\paragraph{Premises and signs.}
Take massless Dirac electrons of velocity $v$ and degeneracy $g$ at $T=0$, without scattering, with $E_F=\hbar v k_F>0$. The surroundings have a constant permittivity $\kappa$, and $\alpha=e^2/(4\pi\varepsilon_0\kappa\hbar v)$. Let $P$ be the noninteracting density response to a potential energy. In the random-phase approximation the plasmon obeys
\begin{equation}
1=V_qP,\qquad V_q=\frac{2\pi\hbar v\alpha}{q}.
\end{equation}
Write $D=gk_F/(2\pi\hbar v)$ and $s=vq/\omega$, and expand for $vq\ll\omega\ll E_F/\hbar$.

\paragraph{Wrong attempt: the result below is wrong.}
Intraband pairs lie at the Fermi circle. With momenta $\mathbf k\pm\mathbf q/2$, corrections to the following average are smaller by $q^2/k_F^2$:
\begin{equation}
P_{\rm intra}=D\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\frac{s\cos\varphi}{1-s\cos\varphi}
=D\left(\frac{s^2}{2}+\frac{3s^4}{8}+\dots\right).
\end{equation}
Since $\hbar\omega<2E_F-\hbar vq$ forbids interband absorption, set
\begin{equation}
P=P_{\rm intra}\qquad\text{(faulty)}.
\end{equation}
Then $1=V_qP$ gives
\begin{equation}
\omega^2=\frac{g\alpha}{2}v^2k_Fq+\frac34v^2q^2\qquad\text{(wrong)}.
\end{equation}

\paragraph{Symptom: the remainder does not shrink relative to the correction.}
Evaluate what was left out. The interband overlap is $q^2\sin^2\varphi/(4k^2)$, with angular mean $q^2/(8k^2)$. The pair energy is $2\hbar vk$, and the resonant and antiresonant terms each give $-1/(2\hbar vk)$ at leading order:
\begin{equation}
P_{\rm inter}=-\frac{g}{2\pi}\int_{k_F}^{\infty}k\,dk\,\frac{q^2}{8k^2}\,\frac{1}{\hbar vk}
=-D\,\frac{q^2}{8k_F^2}.
\end{equation}
At the wrong root, $1-V_qP$ is therefore $g\alpha q/(8k_F)$ instead of zero. The retained correction, $3s^2/4$, equals $3q/(2g\alpha k_F)$ there at leading order. Their ratio is $g^2\alpha^2/12$, which contains no $q$.

\paragraph{The faulty line.}
It is $P=P_{\rm intra}$. The absorption threshold removes the imaginary part of $P_{\rm inter}$; the real part just found remains.

\paragraph{Mended derivation.}
Adding both parts turns the plasmon condition into
\begin{equation}
\omega^2=\frac{g\alpha}{2}v^2k_Fq\left[1+\frac{3v^2q^2}{4\omega^2}-\frac{\omega^2}{4v^2k_F^2}\right].
\end{equation}
Insert the leading root in the bracket:
\begin{equation}
\omega^2=\frac{g\alpha}{2}v^2k_Fq+v^2q^2\left(\frac34-\frac{g^2\alpha^2}{16}\right)+O(q^3).
\end{equation}
The second coefficient changes sign at $g\alpha=2\sqrt3$.

\paragraph{Where damping begins.}
Intraband pairs cost at most $\hbar vq$. An interband pair with electron momentum $k'\ge k_F$ and hole momentum $k\ge k'-q$ costs
\begin{equation}
\hbar v(k'+k)\ge\hbar v(2k'-q)\ge2E_F-\hbar vq.
\end{equation}
Landau damping is thus absent for $\hbar vq<\hbar\omega<2E_F-\hbar vq$.

\paragraph{Size of the error in terahertz near-field imaging.}
Model the hBN-encapsulated sheet, without a gate, by $g=4$ and the assumed values $\kappa=$ 4, $v=$ 1000 km/s and $E_F=$ 100 meV. The photon energy is 20 meV, or 4.84 THz. Then $\alpha=$ 0.547, and the second coefficient is 0.451, not 0.750. Solving each two-term law for $q$ at this fixed frequency gives a plasmon wavelength $2\pi/q$ of 1148 nm from the mended law and 1159 nm from the wrong one. The slip makes the model's wavelength too long by 0.95 per cent. To leading order this relative error is $(\hbar\omega/2E_F)^2$, independent of $\alpha$.

Solving each two-term law for $q$ at fixed frequency, now over a range of photon energies, gives the plotted relative excess of the wrong wavelength over the mended one, with $g=4$, $v=$ 1000 km/s and $E_F=$ 100 meV held fixed. At low photon energy the curves for $\kappa=1$ and $\kappa=$ 4 both merge with the leading-order error. Towards higher energy they separate, the first rising above it and the second falling below.

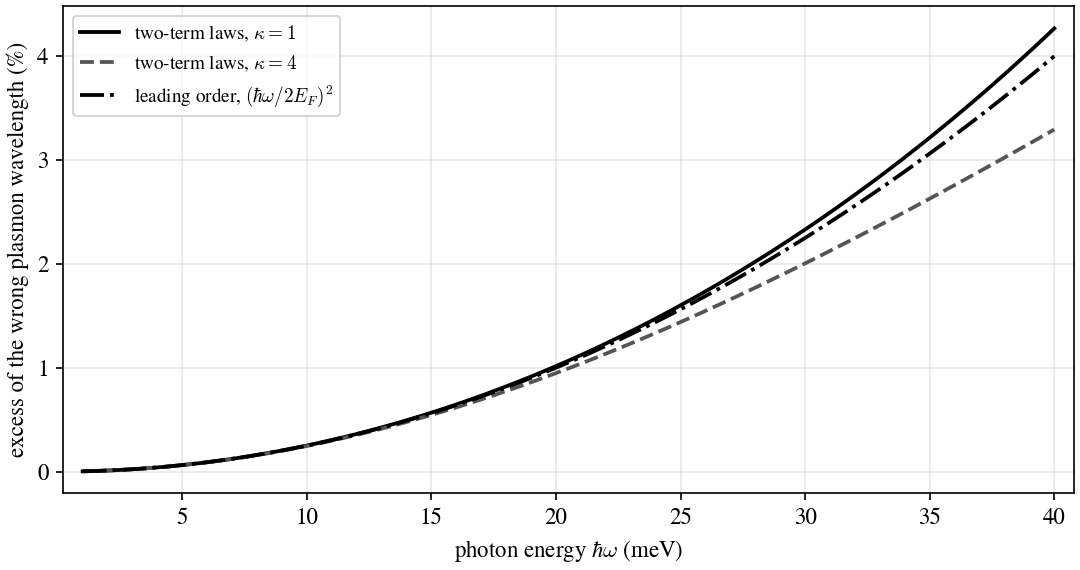

